Dear Clara,

The melting temperature at the tip of a dendrite is set by the interface stiffness, which is the interface free energy plus its second angular derivative. Below I derive this from Herring's chemical potential, beginning with a step, where one angle suffices, and then passing to a surface, to equilibrium with the melt, and to a tip with fourfold anisotropy. The numbers at the end belong to a model cubic metal standing in for your aluminium.

1. Premises and conventions

(a) The crystal is a pure substance. It is free of strain and has a fixed volume Ω per atom. The melt around it is the same substance at uniform pressure p.

(b) The interface has a free energy γ(n) per unit area. It depends on the unit normal n, which points from crystal to melt, and not on curvature or temperature. It is twice continuously differentiable at the orientations considered. The dividing surface is placed so that the interface holds no excess atoms.

(c) Each small patch of the interface is in local equilibrium at its own temperature T.

(d) The entropy of melting per atom is constant between T and the melting temperature T_M of a flat interface at pressure p.

Curvatures κ are positive where the crystal is convex. Angles are in radians. The symbol μ₀ is the chemical potential of the bulk crystal at the given T and p, and μ is the free energy change per atom when atoms are added at a chosen place on the curved boundary. That change includes the work done against the pressure p and the change in boundary energy.

2. A curved step

Take a single step on a crystal face, with free energy β(θ) per unit length, twice continuously differentiable. Let the step follow y = h(x), with the upper terrace at y < h. Write h′ for the slope and define θ by tan θ = h′, so θ is also the angle through which the step normal has turned. An element of the step has length dx/cos θ, so the step energy is

F = ∫ φ(h′) dx, with φ = β(θ)/cos θ.

Displace the step by a small δh(x) that vanishes at the ends of the interval. To first order the integrand changes by (dφ/dh′) δh′. Integrating by parts, with no end terms, gives

δF = −∫ [d/dx (dφ/dh′)] δh dx = −∫ (d²φ/dh′²) h″ δh dx.

The two derivatives of φ follow from dθ/dh′ = cos²θ:

dφ/dh′ = cos²θ · (β′/cos θ + β sin θ/cos²θ) = β′ cos θ + β sin θ,

d²φ/dh′² = cos²θ · (β″ cos θ − β′ sin θ + β′ sin θ + β cos θ) = (β + β″) cos³θ.

Primes on β denote derivatives with respect to θ. The terms in β′ have cancelled. The curvature of the graph, positive for a convex upper terrace, is

κ = −h″/(1 + h′²)^(3/2) = −h″ cos³θ.

The factor cos³θ is therefore absorbed, and

δF = ∫ (β + β″) κ δh dx.

The displacement adds the area ∫ δh dx to the upper terrace. If each atom of the layer occupies the area Ω₂, the number of added atoms is ∫ δh dx/Ω₂. Since δh may be concentrated around any point, the energy per added atom at that point is

μ = μ₀ + Ω₂ (β + β″) κ.   (step)

A direct calculation on a round island tests the sign and the factor of β″. Let β = β₀(1 + ε cos 4θ), with θ now counted from a crystal axis, and let the island edge be r(α) = R + a cos 4α, where α is the polar angle and a is small. The normal has the angle

θ = α − arctan(r′/r) = α + (4a/R) sin 4α

to first order in a, and the element of length is (R + a cos 4α) dα to the same order. The part of F proportional to a comes from the change of length and the change of normal:

dF/da = β₀ ∫ [(1 + ε cos 4α) cos 4α − 16ε sin² 4α] dα, from 0 to 2π,

which equals β₀(πε − 16πε) = −15πεβ₀. The step formula should give the same. On the circle κ = 1/R, the displacement per unit a is cos 4α, and the element of length is R dα. Since β + β″ = β₀(1 − 15ε cos 4α), the integral of (β + β″) κ cos 4α · R dα is again −15πεβ₀.

3. Adatoms near a curved step

Let N adatoms occupy terraces of total area A. Take them as a dilute ideal gas with energy e per adatom, the same on both terraces, and area s per adsorption site. Let β be independent of the adatom density, with the dividing line placed so that the step holds no excess adatoms. The free energy of the adatoms is

F_ad = N [e + kT (ln(N s/A) − 1)].

Its derivative with respect to N is the adatom chemical potential, e + kT ln(c s), with c = N/A. When the step moves, one terrace gains the area that the other loses, so A stays fixed. Moving an atom from terrace to step then leaves the total free energy stationary if the adatom potential equals μ. For a straight step this reads e + kT ln(c_eq s) = μ₀, which defines c_eq. Subtracting it from the condition for a curved step gives kT ln(c/c_eq) = μ − μ₀, or

c = c_eq exp[(μ − μ₀)/kT] = c_eq exp[Ω₂ (β + β″) κ/kT].

4. A curved surface

Near any point of a smooth interface, put the origin at that point, the z axis along the normal n, and the x and y axes along the two principal directions of curvature. The interface is then z = h(x, y), with the crystal below. Let u = ∂h/∂x and v = ∂h/∂y. An element of interface has the area √(1 + u² + v²) dx dy, so the interface energy of the patch is

F = ∫ φ(u, v) dx dy, with φ = γ √(1 + u² + v²).

For a displacement δh that vanishes at the edge of the patch, integration by parts in x and in y gives

δF = −∫ [∂/∂x (φ_u) + ∂/∂y (φ_v)] δh dx dy,

where subscripts on φ denote partial derivatives. By the chain rule the bracket is

φ_uu h_xx + 2 φ_uv h_xy + φ_vv h_yy.

At the origin the choice of axes simplifies every term. The interface is tangent to the xy plane, so u = v = 0. The axes are principal, so h_xy = 0 and the mixed term vanishes. With the sign convention for curvature, h_xx = −κ₁ and h_yy = −κ₂.

The two remaining coefficients follow from the step calculation. Set v = 0 and u = tan θ. Then φ = γ/cos θ, where γ is taken along the great circle on which the normal turns in the xz plane. This is the function differentiated in section 2, with γ in place of β, so φ_uu = (γ + d²γ/dθ²) cos³θ. At the origin θ = 0, and

φ_uu = γ + γ₁₁, φ_vv = γ + γ₂₂.

Here γ₁₁ and γ₂₂ are the second derivatives of γ with respect to the angle as the normal turns from n toward the first and the second principal direction. Reversing the sense of rotation leaves a second derivative unchanged, so no sign convention for θ enters.

Now let δh be concentrated around the origin. The added volume is ∫ δh dx dy, and the number of added atoms is this volume divided by Ω. Hence

μ = μ₀ + Ω K,

K = (γ + γ₁₁) κ₁ + (γ + γ₂₂) κ₂.   (Herring)

The ratio of added energy to added volume does not depend on the axes used to describe the patch. The construction can therefore be repeated with fresh axes at each point, and the formula holds wherever the premises do. If γ is isotropic, K reduces to γ(κ₁ + κ₂).

5. Equilibrium with the melt

Let the crystal hold N_s atoms and the melt N_l, with their sum fixed. At fixed T and melt pressure p, the Gibbs energy of the whole is

G = N_s μ₀(T, p) + N_l μ_l(T, p) + ∫ γ dA.

The first term has this form because a strain-free crystal of fixed atomic volume has a constant free energy per atom at given T, to which the work pΩ per atom is added. The last term needs no correction for atoms in the interface, because the dividing surface was chosen to hold none in excess.

Equilibrium requires G to be stationary when atoms pass from melt to crystal at any point of the interface. One atom passing there changes G by μ₀ + ΩK − μ_l, so

μ_l(T, p) − μ₀(T, p) = Ω K.

At T_M the left side is zero. Its derivative with respect to T at fixed p is −Δs, where Δs is the entropy of melting per atom. At T_M the two chemical potentials are equal, so the latent heat per atom is ℓ = T_M Δs. With Δs constant, integration from T to T_M gives

μ_l − μ₀ = Δs (T_M − T) = ℓ (T_M − T)/T_M.

Let L = ℓ/Ω be the latent heat per unit volume of crystal. The atomic volume cancels, and the anisotropic Gibbs-Thomson relation is

T_M − T = (T_M/L) [(γ + γ₁₁) κ₁ + (γ + γ₂₂) κ₂].

A convex interface with positive stiffnesses is therefore in equilibrium with its melt below T_M.

6. A tip with fourfold anisotropy

For a cubic crystal I assume the interface energy

γ(n) = γ₀ [1 − 3ε + 4εS], with S = n_x⁴ + n_y⁴ + n_z⁴,

where the components of n refer to the cube axes and ε > 0. Let the dendrite point along [001]. When the normal turns by θ from [001] toward [100], its components are (sin θ, 0, cos θ). Since sin⁴θ + cos⁴θ = (3 + cos 4θ)/4,

γ = γ₀ (1 + ε cos 4θ).

This is the fourfold form. Two derivatives bring down a factor −16, so at the tip

γ = γ₀(1 + ε), γ₁₁ = −16εγ₀, γ + γ₁₁ = γ₀(1 − 15ε).

For any other azimuth ψ about [001], the components are (sin θ cos ψ, sin θ sin ψ, cos θ). The first two enter S at order θ⁴, so the second derivative at θ = 0 comes from cos⁴θ alone and is the same for every azimuth.

Let the tip share the fourfold symmetry of the [001] axis. A quarter turn carries one principal direction into the other, so both principal curvatures equal 1/ρ, where ρ is the tip radius. Both terms of K are then equal, and

T_M − T_tip = 2 T_M γ₀ (1 − 15ε)/(L ρ).   (tip)

The tip is where γ is largest, because S ≤ 1 with equality on the cube axes. The anisotropy nevertheless reduces the shift there, because γ₁₁ is negative and outweighs the increase in γ.

The same γ(n) shows how the shift varies with orientation at fixed radius. Consider a point with normal n where both curvatures equal 1/ρ, and let a and b be perpendicular unit vectors tangent to the interface. Turning the normal toward a by an angle t gives n cos t + a sin t. At t = 0 the components have first derivatives a_i and second derivatives −n_i, so the second derivative of S is

Σ (12 n_i² a_i² − 4 n_i⁴).

The direction b gives the same with b_i. Since n, a and b are orthonormal, a_i² + b_i² = 1 − n_i², and the two second derivatives add up to 12(1 − S) − 8S = 12 − 20S. Therefore

K = (1/ρ) [2γ + 4εγ₀(12 − 20S)] = (2γ₀/ρ) [1 − 3ε(12S − 7)].

For S = 1 this returns the factor 1 − 15ε of the tip. The smallest S is 1/3, reached for normals along [111] and its equivalents, and the factor is then 1 + 9ε. Since K falls as S rises, the shift at fixed radius is smallest for normals along the cube axes.

7. Numbers for a model dendrite

Take a tip radius ρ = 500 nm. The material parameters are assumed: T_M = 900 K, L = 10⁹ J/m³, γ₀ = 0.15 J/m² and ε = 0.01. The results describe this model metal.

At the tip the interface energy is γ = 0.151 J/m², while the stiffness is γ + γ₁₁ = 0.128 J/m². With both curvatures equal to 1/ρ, the capillary term is K = 2(γ + γ₁₁)/ρ = 510 kPa. The melting point shift is then

T_M − T_tip = T_M K/L = 0.459 K,

so the tip is in equilibrium with its melt at 899.54 K.

Setting ε = 0 would give a shift of 0.540 K. Keeping the anisotropic γ but omitting its second derivatives would give 0.545 K, which is 1.19 times the correct result for the model. A spot of the same radius whose normal points along [111] would have a shift of 0.589 K. The change from the isotropic value at your tip thus has the opposite sign to the change in γ itself, and the second derivative is what reverses it.

The shift is smallest at [001] and largest at [111], whereas the shift calculated from γ alone, without its second derivatives, is largest at [001] and smallest at [111]. Both are plotted against the angle through which the normal turns from [001] toward [110], for spots where both curvatures equal 1/ρ. The radius is held at ρ = 500 nm and the anisotropy at ε = 0.01, with T_M, L and γ₀ as above.

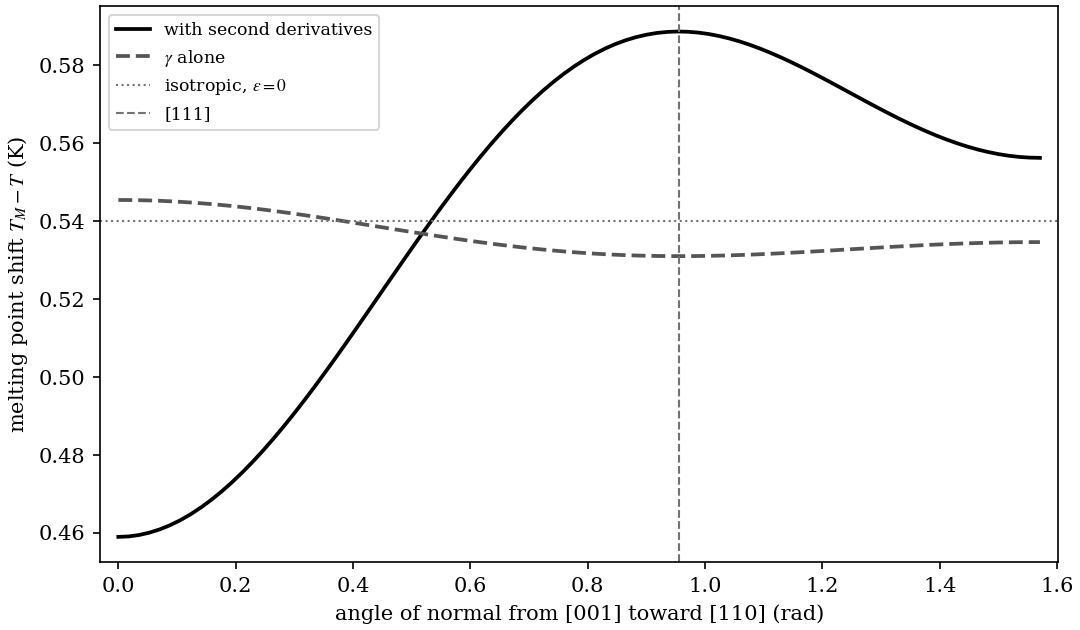

Yours,
Martin